\section*{Kinematic peak reflectance and missing orders: limits and scaling}

\paragraph{On the premises.}
A plane wave of vacuum wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and time dependence $e^{-i\omega t}$ travels along $z$, normal to $N$ bilayers of period $d$. Each bilayer is a layer A of thickness $d_A=\Gamma d$ followed by a layer B of thickness $(1-\Gamma)d$. The media are homogeneous and nonmagnetic, with indices $n_j=1-\delta_j+i\beta_j$, where $|\delta_j|\ll1$ and $0\le\beta_j\ll1$. The field obeys $E''+k^2n^2E=0$, with $E$ and $E'$ continuous. Until the last two comments, the interfaces are sharp and B fills the half-spaces before and behind the stack. The amplitude $r$ is the ratio of reflected to incident field at the front of the first A layer, and $R=|r|^2$. We write
\begin{equation}
\Delta n=n_B-n_A,\qquad r_1=\frac{\Delta n}{n_A+n_B},\qquad \nu+i\bar\beta=\Gamma n_A+(1-\Gamma)n_B,
\end{equation}
with $\nu$ and $\bar\beta$ real. The one-way phases are $\varphi_A=kn_A\Gamma d$, $\varphi_B=kn_B(1-\Gamma)d$ and $\varphi=\varphi_A+\varphi_B$.

The numbers refer to a model of a Cr/Sc stack with $N=20$ at $\lambda=3.1$ nm, where A stands for Cr and B for Sc. Its assumed parameters are $\delta_A=0.004$, $\beta_A=0.001$, $\delta_B=-0.001$, $\beta_B=0.0004$ and $\Gamma=0.5$. All numerical results are the model's.

\paragraph{On the origin of the formula.}
A wave is reflected with amplitude $r_1$ at the front of an A layer and with $-r_1$ at its back. To first order in $r_1$, single reflections add, and each period contributes a round-trip phase $2\varphi$:
\begin{equation}\label{eq:single}
r=r_1\left(1-e^{2i\varphi_A}\right)\sum_{j=0}^{N-1}e^{2ij\varphi}
=-2ir_1e^{i\varphi_A}\sin\varphi_A\;e^{i(N-1)\varphi}\,\frac{\sin N\varphi}{\sin\varphi}.
\end{equation}
The periods are in phase at the Bragg condition $\mathrm{Re}\,\varphi=\pi m$, with $m=1,2,\dots$, that is, at $d=d_m=m\lambda/(2\nu)$. Orders are compared here at fixed wavelength by changing the period. At $d_m$,
\begin{equation}\label{eq:eta}
\varphi_A=\pi m\Gamma+\eta,\qquad
\eta=\frac{\pi m\Gamma}{\nu}\left[(1-\Gamma)(\delta_B-\delta_A)+i\beta_A\right].
\end{equation}
Dropping $\eta$ and the attenuation, and putting $r_1\approx\Delta n/2$, gives the kinematic peak reflectance
\begin{equation}\label{eq:Rm}
R_m=N^2|\Delta n|^2\sin^2(\pi m\Gamma).
\end{equation}
When $m\Gamma$ is an integer, the round trip through A takes a whole number of cycles. The two faces of each A layer then cancel, and $R_m=0$. The model has $d_1=1.552$ nm, $N|r_1|=0.0504$, $R_1=R_3=0.0101$ and $R_2=0$.

\paragraph{On dimensions.}
In the variable $kz$ the wave equation contains no length. Thus $r$ depends on $d/\lambda$, $\Gamma$, $N$ and the two indices, and rescaling $\lambda$ and $d$ together at fixed indices leaves it unchanged. The $m$-th Fourier coefficient of the index profile has modulus $|\Delta n\sin(\pi m\Gamma)|/(\pi m)$. Equation~\eqref{eq:Rm} is the square of this coefficient times the phase thickness $kNd\approx\pi mN$, which explains why no power of $m$ survives. Three dimensionless groups measure the coupling, absorption and detuning of the whole stack:
\begin{equation}\label{eq:groups}
\kappa=N\Delta n\sin(\pi m\Gamma),\qquad a=\pi mN\bar\beta,\qquad x=\pi mN\left(\frac{d}{d_m}-1\right).
\end{equation}
The coupling $\kappa$ is complex, and $R_m=|\kappa|^2$.

\paragraph{On the function whose limit this is.}
Matching $E$ and $E'$ at both faces of an A layer gives the forward and backward amplitudes in B before a period as $M$ times those behind it, where
\begin{equation}
M=\frac{1}{1-r_1^2}
\begin{pmatrix}
e^{-i\varphi}-r_1^2e^{i(\varphi_A-\varphi_B)} & 2ir_1e^{i\varphi_B}\sin\varphi_A\\
-2ir_1e^{-i\varphi_B}\sin\varphi_A & e^{i\varphi}-r_1^2e^{-i(\varphi_A-\varphi_B)}
\end{pmatrix}.
\end{equation}
Since $\det M=1$, the Cayley--Hamilton theorem gives $M^N\sin\theta=M\sin N\theta-\mathbf{1}\sin(N-1)\theta$, with $2\cos\theta=\mathrm{tr}\,M$. No wave returns from behind the stack, so
\begin{equation}\label{eq:full}
r=\frac{(M^N)_{21}}{(M^N)_{11}}=\frac{M_{21}\sin N\theta}{M_{11}\sin N\theta-\sin(N-1)\theta}.
\end{equation}
Now let $N$ grow at fixed $\kappa$, $a$, $x$, $m$ and $\Gamma$, with all $\delta_j$ and $\beta_j$ of order $1/N$. Then $M=(-1)^m[\mathbf{1}+K/N+O(N^{-2})]$, with
\begin{equation}
K=\begin{pmatrix} w & i\kappa e^{-i\pi m\Gamma}\\ -i\kappa e^{i\pi m\Gamma} & -w\end{pmatrix},\qquad w=a-ix.
\end{equation}
Because $K^2=s^2\mathbf{1}$ with $s^2=\kappa^2+w^2$, the power $M^N$ tends, up to a sign, to $e^K=\mathbf{1}\cosh s+K\sinh(s)/s$. This gives the scaling form
\begin{equation}\label{eq:scal}
r=\frac{-i\kappa\,e^{i\pi m\Gamma}}{w+s\coth s},
\end{equation}
with corrections of order $1/N$. In this limit, stacks with the same $\kappa$, $a$ and $x$ have the same $R$.

\paragraph{On the meaning of ``thin''.}
Inserting $s\coth s=1+s^2/3+\dots$ at $x=0$ gives, through second order in $a$ and $\kappa$,
\begin{equation}\label{eq:thin}
\frac{R}{R_m}=1-2a+\frac73a^2-\frac23\,\mathrm{Re}\,\kappa^2+\dots
\end{equation}
The condition $N|r_1|\ll1$ makes $\kappa$ small, but it does not bound $a$: equal absorption in both layers raises $a$ without changing $\Delta n$. Equation~\eqref{eq:Rm} therefore rests on three premises, $|\kappa|\ll1$, $a\ll1$ and $|\eta|\ll|\sin(\pi m\Gamma)|$.

Absorption enters \eqref{eq:thin} at first order in $N$, and multiple reflection at second. The latter has $\mathrm{Re}\,\kappa^2\propto(\delta_A-\delta_B)^2-(\beta_A-\beta_B)^2$, so it lowers $R$ for mainly refractive contrast and raises $R$ for mainly absorptive contrast. For the model at $m=1$, $|\kappa|=0.101$ and $a=0.0440$. The three corrections are $-0.0880$, $0.00451$ and $-0.00657$, and the first is more than ten times the last in magnitude. They give $R=0.00923$, against $0.00928$ from \eqref{eq:full}.

\paragraph{On the position of the peak.}
Take the scaling form \eqref{eq:scal}, that is, the limit $N\to\infty$ at fixed $\kappa$, $a$ and $x$. When these three are small, the leading $x$-dependent terms of $|w+s\coth s|^2$ are $x^2/3-\frac23x\,\mathrm{Im}\,\kappa^2$. The maximum of the scaling form thus lies at $x\approx\mathrm{Im}\,\kappa^2$ and exceeds the value at $x=0$ by the fraction $(\mathrm{Im}\,\kappa^2)^2/3$. This is of fourth order, so in this limit \eqref{eq:thin} also gives the peak height through second order.

\paragraph{On each group taken alone.}
Without absorption and detuning, $\kappa$ is real and \eqref{eq:scal} becomes
\begin{equation}
R=\tanh^2\kappa\approx
\begin{cases}\kappa^2\left(1-\frac23\kappa^2\right), & |\kappa|\ll1,\\ 1-4e^{-2|\kappa|}, & |\kappa|\gg1.\end{cases}
\end{equation}
The leading asymptotes meet at $|\kappa|=1$, which defines $N_\kappa=1/|\Delta n\sin(\pi m\Gamma)|$ bilayers.

For $\kappa\to0$ and $x=0$ we have $s=a$, and
\begin{equation}\label{eq:abs}
R=R_mF(a),\qquad F(a)=\left(\frac{1-e^{-2a}}{2a}\right)^2\approx
\begin{cases}1-2a, & a\ll1,\\ (1-2e^{-2a})/(4a^2), & a\gg1.\end{cases}
\end{equation}
The leading asymptotes meet at $a=1/2$, which defines $N_a=1/(2\pi m\bar\beta)$. At large $a$ the factor $N^2$ cancels, and the envelope of the orders falls as $1/m^2$. For the model's 20 bilayers this crossover lies at $m\approx11$.

For $\kappa\to0$ and $a=0$ we have $R=R_m\sin^2x/x^2$. This falls as $1-x^2/3$ near the centre and has the envelope $1/x^2$ far from it. Half height is reached at $x_h=1.392$, so the full width in period is $x_h\lambda/(\pi N\nu)$ for every order. For the model's $N$, $\lambda$ and $\nu$ it is $0.0688$ nm. The height grows as $N^2$ and the width falls as $1/N$, so the area grows as $N$.

\paragraph{On thick stacks.}
At $x=0$ the ratio
\begin{equation}
f=\frac{\kappa}{a}=\frac{\Delta n\sin(\pi m\Gamma)}{\pi m\bar\beta}
\end{equation}
is independent of $N$, and $s=a\sqrt{1+f^2}$, taken with positive real part. As $N\to\infty$, $\coth s\to1$, and the reflectance at the Bragg condition tends to
\begin{equation}
R_\infty=\left|\frac{f}{1+\sqrt{1+f^2}}\right|^2\approx
\begin{cases}\frac14|f|^2\left(1-\frac12\mathrm{Re}\,f^2\right), & |f|\ll1,\\ 1-2\left|\mathrm{Re}\,f^{-1}\right|, & |f|\gg1.\end{cases}
\end{equation}
Since $N_a/N_\kappa=|f|/2$, the absorption crossover comes first for $|f|<2$ and the coupling crossover first for $|f|>2$. From $\coth s\approx1+2e^{-2s}$, the amplitude approaches its limit with the relative correction $-2se^{-2s}/(a+s)$. This decays as $e^{-2N/N_s}$, where $N_s=N/\mathrm{Re}\,s$ is independent of $N$.

At $m=1$ the model has $|f|=2.29$, $N_\kappa=199$, $N_a=227$, $N_s=183$ and $R_\infty=0.430$. Because $2a=N/N_a$, the leading correction in \eqref{eq:thin} reaches one tenth already at $N=22.7$. The table gives $R$ at $d=d_1$; its last two columns agree within one percent.

The full reflectance \eqref{eq:full} bends away from the $N^2$ line of \eqref{eq:Rm} and levels off at $R_\infty=0.430$, as the plot against $N$ shows for the model at $d=d_1$, $\lambda=3.1$ nm and $\Gamma=0.5$. The form \eqref{eq:abs}, which includes absorption alone, follows the first departure and also saturates beyond $N_a$, but at $|f|^2/4=1.31$. Since $N_\kappa$ lies close to $N_a$, multiple reflection sets in at about the same thickness and is needed to obtain the height of the plateau.

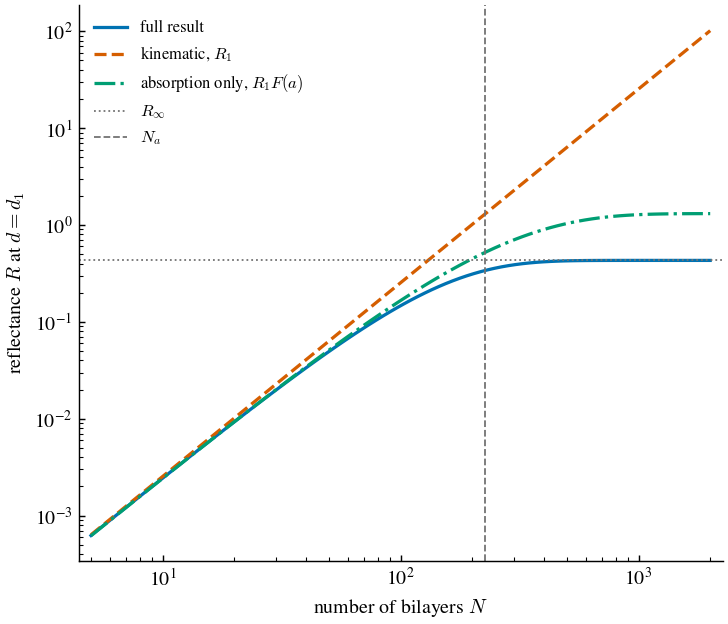

\begin{center}
\begin{tabular}{rcccc}
\hline
$N$ & Eq.~\eqref{eq:Rm} & Eq.~\eqref{eq:abs} & Eq.~\eqref{eq:scal} & Eq.~\eqref{eq:full}\\
\hline
$5$ & $6.34 \times 10^{-4}$ & $6.20 \times 10^{-4}$ & $6.20 \times 10^{-4}$ & $6.23 \times 10^{-4}$\\
$20$ & $0.0101$ & $0.00930$ & $0.00924$ & $0.00928$\\
$200$ & $1.01$ & $0.449$ & $0.311$ & $0.311$\\
$2000$ & $101$ & $1.31$ & $0.430$ & $0.431$\\
\hline
\end{tabular}
\end{center}

\paragraph{On the thickness ratio.}
For $\pi m\Gamma\approx kd_A\ll1$, expanding the sine gives $R_m\approx(Nkd_A|\Delta n|)^2[1-(kd_A)^2/3]$. A thin A layer thus acts through the product $d_A\Delta n$. By the symmetry of \eqref{eq:Rm} under $\Gamma\to1-\Gamma$, the same holds for a thin B layer.

Take $m=1$ and $\beta_A>\beta_B$. In the scaling form of a thin stack, $\ln R\approx2\ln\sin\pi\Gamma-2\pi N\bar\beta+\text{const}$. This is stationary at $\cot\pi\Gamma=N(\beta_A-\beta_B)$, so the best ratio is
\begin{equation}
\Gamma\approx\frac12-\frac{N(\beta_A-\beta_B)}{\pi},
\end{equation}
or $0.496$ with the model's constants. For a thick stack the governing quantity is $|f|\propto\sin(\pi\Gamma)/\bar\beta$, which is largest where
\begin{equation}
\tan\pi\Gamma=\pi(\Gamma+b),\qquad b=\frac{\beta_B}{\beta_A-\beta_B}.
\end{equation}
Expanding the tangent about zero and about its pole gives $\Gamma\approx(3b/\pi^2)^{1/3}$ for $b\ll1$ and $\Gamma\approx1/2-1/(\pi^2b)$ for $b\gg1$. The model has $b=0.667$ and the root $\Gamma=0.408$.

\paragraph{On how much of a missing order is left.}
At $m\Gamma=p$, with $p$ an integer, the premise on $\eta$ fails and $|\sin\varphi_A|\approx|\eta|$ for small $\eta$. Equation~\eqref{eq:single} then gives, to leading order in the optical constants at fixed $a$,
\begin{equation}\label{eq:res}
R\approx N^2|\Delta n|^2|\eta|^2F(a).
\end{equation}
The residue is of fourth order in the optical constants, whereas an allowed order is of second. For the model at $m=2$ it is $6.12 \times 10^{-7}$, against $6.15 \times 10^{-7}$ from \eqref{eq:full}.

The real part of $\eta$ comes from refraction. It is removed by choosing $d_A=p\lambda/(2\,\mathrm{Re}\,n_A)$, so the ratio that enters the selection rule is the optical one, $\Gamma\,\mathrm{Re}\,n_A/\nu$. If also $\beta_A=0$, then $M_{21}=0$ and the order vanishes for every $N$ and to all orders in $r_1$. For $\beta_A>0$, the identity $|\sin\varphi_A|^2=\sin^2\mathrm{Re}\,\varphi_A+\sinh^2\mathrm{Im}\,\varphi_A$ leaves the floor
\begin{equation}
R\approx N^2|\Delta n|^2(\pi p\beta_A)^2F(a),
\end{equation}
which is $8.42 \times 10^{-8}$ for the model at $m=2$. A thickness error $\Delta d_A$ at fixed optical period adds $(k\Delta d_A)^2$ to $(\pi p\beta_A)^2$. The two terms cross at $|\Delta d_A|=p\lambda\beta_A/2$, here $0.00155$ nm.

\paragraph{On the front surface.}
Replace the front half-space by vacuum, and treat the boundary as a B layer of zero thickness. Summing the reflections between it and the stack gives
\begin{equation}
r_{\mathrm{vac}}=\frac{r_0+r}{1+r_0r},\qquad r_0=\frac{1-n_B}{1+n_B},
\end{equation}
and $|r_{\mathrm{vac}}|^2$ is the reflected fraction of the incident flux. For an allowed order of a thin stack with $|r_0|\ll|r|$, the leading relative change of $R$ is $2\,\mathrm{Re}(r_0/r)$, which falls as $1/N$. With $r$ from \eqref{eq:single}, the model's first order changes from $0.00933$ to $0.00924$. At a missing order the surface supplies an amplitude independent of $N$, with $|r_0|^2=2.90 \times 10^{-7}$. It interferes with the residue \eqref{eq:res}, and the model's second order, again with $r$ from \eqref{eq:single}, becomes $2.50 \times 10^{-7}$.

\paragraph{On a further length, the interface width.}
Return to the stack embedded in B, and let each index step be an error function whose derivative is a Gaussian of standard deviation $\sigma$. In the single-reflection sum, the parts of the step contribute with the phases $e^{2ikz}$, to leading order in the optical constants. Their Gaussian average multiplies the interface amplitude by $W=e^{-2k^2\sigma^2}$. With widths $\sigma_1$ and $\sigma_2$ at the front and back of A, the bracket in \eqref{eq:single} becomes $W_1-W_2e^{2i\pi m\Gamma}$ when $\eta$ is dropped, and
\begin{equation}
R=N^2|\Delta n|^2\left[W_1W_2\sin^2(\pi m\Gamma)+\tfrac14(W_1-W_2)^2\right]F(a).
\end{equation}
Equal widths preserve the missing orders and multiply the others by $e^{-4k^2\sigma^2}$. This factor is $1-4k^2\sigma^2$ for narrow interfaces and reaches $1/e$ at $\sigma=\lambda/(4\pi)$, here $0.247$ nm. Unequal widths restore a missing order at second order in $\Delta n$, with the square bracket tending to $k^4(\sigma_2^2-\sigma_1^2)^2$ for narrow interfaces. For assumed widths $\sigma_1=0.25$ nm and $\sigma_2=0.35$ nm, the model's first order falls to $0.00216$. Its second order rises to $1.16 \times 10^{-4}$, more than a hundred times the sharp-interface residue \eqref{eq:res}.